CAPACITANCE-GRADIENT WEIGHTING OF THE MEASURED KELVIN POTENTIAL

Student: I scan a Kelvin probe across a silicon p-n junction in cross-section. With the apex over the n side, why should the reading be anything but the potential of the n side?

Lecturer: Because the p side also pulls on the tip. Take conducting patches i with fixed potentials V_i, and let C_i(z) be the capacitance between the tip and patch i at tip height z. Any other conductor that exchanges field lines with the tip counts as one more patch. The sample is grounded, the junction is unbiased, and the tip carries the voltage U.

Student: If the sample is grounded, what are the V_i?

Lecturer: Contact potentials: V_i = (Φ_tip − Φ_i)/e, where Φ is a work function and e the elementary charge. The voltage across the gap between tip and patch i is then v_i = U − V_i, which vanishes at U = V_i.

Student: And the force? The field energy is ½C_i v_i², so I would write F = −½C_i′v_i², with the prime for d/dz.

Lecturer: That sign leaves out the circuit. Raise the tip by dz at fixed v_i. The charge on the pair changes by v_i dC_i, so the circuit, contact included, supplies v_i² dC_i. The field stores half of that. The other half is mechanical work F dz done on the tip. Hence, counting F positive upward,

F = ½ Σ C_i′ (U − V_i)² + ½ Σ_(i<j) c_ij′ (V_i − V_j)².

Here c_ij(z) is the capacitance between patches i and j, which may change as the tip moves.

Student: Then I need c_ij′ to be small before I can say anything about the reading.

Lecturer: Look for U in the second sum.

Student: It isn't there.

Lecturer: So that sum shifts the force without touching its dependence on tip voltage. Now set U = U₀ + U₁ cos ωt, slowly enough for the electrostatic formula to hold at each instant, with the V_i unaffected by the modulation. Squaring gives the cross term 2(U₀ − V_i)U₁ cos ωt, so the amplitude of the force at ω is

F_ω = U₁ Σ C_i′ (U₀ − V_i).

The feedback adjusts U₀ until F_ω = 0. Provided Σ C_i′ ≠ 0, force detection reads

U_F = Σ C_i′ V_i / Σ C_i′.

A gradient detector, meaning one whose output is proportional to ∂F/∂z at the mean height, has the amplitude U₁ Σ C_i″ (U₀ − V_i) at ω. Provided Σ C_i″ ≠ 0, it reads

U_G = Σ C_i″ V_i / Σ C_i″.

The coupling between patches drops out of both, however strongly it varies with height.

Student: Two different averages of the same surface. I'd like to see them differ in something I can solve by hand.

Lecturer: Two patches and a tip with one step will do. A flat square apex of area A_n sits at height z over the n side. Beside it, a flat square shoulder of area A_p sits at height z + h over the p side. Treat each as a parallel-plate capacitor, dropping fringe fields and the vertical wall of the step. Replace the transition region of the junction by a sharp line below that wall. Then

C_n = ε₀A_n/z,  C_p = ε₀A_p/(z + h).

Student: Why the step? Two patches at the same height would be smaller still.

Lecturer: Try it. With h = 0, both capacitances have the same height dependence, so every derivative gives the weights A_n and A_p. The two detectors then agree. The step is what separates them.

Student: All right, derivatives: C_n′ = −ε₀A_n/z² and C_p′ = −ε₀A_p/(z + h)². Then C_n″ = 2ε₀A_n/z³ and C_p″ = 2ε₀A_p/(z + h)³.

Lecturer: Define r = A_p/A_n, q = z/(z + h) and Δ = V_n − V_p. The weight ratios are C_p′/C_n′ = rq² and C_p″/C_n″ = rq³. Insert them in the general averages:

U_F = V_p + Δ/(1 + rq²),
U_G = V_p + Δ/(1 + rq³).

For h > 0 we have q < 1, so rq³ < rq². The gradient reading therefore lies closer to V_n, the potential under the apex.

Student: You used the general formula to get the model's answer. That is no comparison.

Lecturer: Fair. Solve the model without it. Its force is

F = −½ε₀ [A_n(U − V_n)²/z² + A_p(U − V_p)²/(z + h)²].

This is a parabola in U, and the amplitude at ω is U₁ times its slope at U₀. Setting the slope to zero gives

A_n(U₀ − V_n)/z² + A_p(U₀ − V_p)/(z + h)² = 0.

Multiply by z²/A_n: (U₀ − V_n) + rq²(U₀ − V_p) = 0. Solving for U₀ gives the U_F above. Differentiating F once more in z replaces the squares in the denominators by cubes, up to a common factor, and the same steps give U_G.

Student: Now numbers. What is Δ for silicon?

Lecturer: For a model junction at 300 K, take the compiled band gap E_g = 1.12 eV (Wing 2021). Assume flat bands up to the surface and the same electron affinity χ on both sides. Assume also that the Fermi level lies δ_n = 0.15 eV below the conduction band on the n side and δ_p = 0.15 eV above the valence band on the p side. Then Φ_n = χ + δ_n and Φ_p = χ + E_g − δ_p, so

Δ = (Φ_p − Φ_n)/e = (E_g − δ_n − δ_p)/e = 0.820 V.

Student: The tip's work function has vanished.

Lecturer: It shifts V_n and V_p equally, so it cancels in Δ. The weights add to one, so it cancels in U_F − V_p and U_G − V_p too. We'll quote readings relative to V_p.

For the tip, assume an apex side of 100 nm, a shoulder side of 1000 nm and a step h = 300 nm. That makes r = 100. At z = 20 nm:

Force detection: U_F − V_p = 0.590 V.
Gradient detection: U_G − V_p = 0.800 V.
Potential under the apex: V_n − V_p = 0.820 V.

Student: So the force reading misses the n-side potential by 0.230 V, and the gradient reading by 0.0195 V. But the shoulder has the larger capacitance. Why doesn't it dominate?

Lecturer: Capacitance itself weights a different null, that of the tip charge Q = Σ C_i(U − V_i). In our model Q vanishes at

U_Q = V_p + Δ/(1 + rq),

which is 0.113 V above V_p. Each derivative in height brings another factor q into the p-side weight relative to the n-side weight: rq for charge, rq² for force, rq³ for force gradient.

Student: When the force detector says "null", is the force at least zero?

Lecturer: No, its component at ω is zero. Switch the modulation off and hold U = U_F. The two gap voltages are then U_F − V_n = −Δrq²/(1 + rq²) and U_F − V_p = Δ/(1 + rq²). Put them into F:

F(U_F) = ½ [C_n′C_p′/(C_n′ + C_p′)] Δ².

Both derivatives are negative, so this force is attractive. Its value here is −2.09 × 10⁻¹¹ N. One tip voltage cannot cancel two different potentials.

Student: What happens if I retract the tip?

Lecturer: q grows with z, so both readings slide towards V_p. Relative to V_p, the model gives:

z = 20 nm: force 0.590 V, gradient 0.800 V
z = 40 nm: force 0.344 V, gradient 0.705 V
z = 80 nm: force 0.151 V, gradient 0.424 V

You can also find where each reading stands halfway between V_p and V_n.

Student: For force, rq² = 1, so q = r^(−1/2) and z = h/(r^(1/2) − 1). For the gradient, rq³ = 1, so z = h/(r^(1/3) − 1).

Lecturer: Those heights are 33.3 nm and 82.4 nm. Both exist because r > 1 in this model.

Tip height z runs along the horizontal axis of the plot, with h = 300 nm, r = 100 and Δ = 0.820 V held fixed. Both readings slide from near V_n towards V_p as the tip retracts, but the gradient reading stays above the force reading and crosses the halfway line at the larger height.

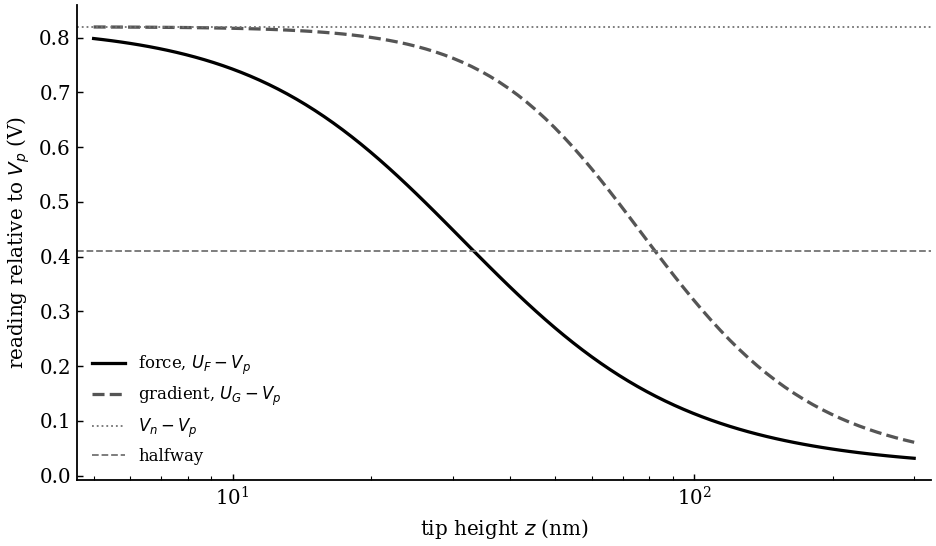

Student: If the force reading changes with height, does its height dependence already contain the gradient reading?

Lecturer: It does, together with the total capacitance. Let S = Σ C_i and write the force result as S′U_F = Σ C_i′V_i. Differentiate in z at fixed V_i:

S″U_F + S′ dU_F/dz = Σ C_i″V_i = S″U_G.

Therefore

U_G = U_F + (S′/S″) dU_F/dz.

This holds for any number of patches, given S′ ≠ 0 and S″ ≠ 0.

Student: I want to see it work on the step tip.

Lecturer: From dq/dz = h/(z + h)² we get

dU_F/dz = −2rqΔh / [(z + h)²(1 + rq²)²],
S′/S″ = −(z/2)(1 + rq²)/(1 + rq³).

At z = 20 nm these are −0.0155 V/nm and −13.6 nm. Their product is 0.211 V, and the direct difference U_G − U_F is 0.211 V.

Student: One last objection. You call these averages. Must the reading lie between the smallest and the largest V_i?

Lecturer: It must if the weights all have the same sign, as they do in our model. The general formulas do not require that. Take two patches with potentials 1 and 0, and capacitance derivatives −3 and +1, in any consistent units. The force null is then (−3)/(−2) = 3/2, outside the range of the potentials.

Student: So the number on the screen is the n-side potential when the p-side weight vanishes, or when the two potentials are equal.

Lecturer: For two patches, yes. Since U_F − V_n = −Δ C_p′/(C_n′ + C_p′), those are the two ways to make the error zero. For gradient detection, replace each C′ by C″.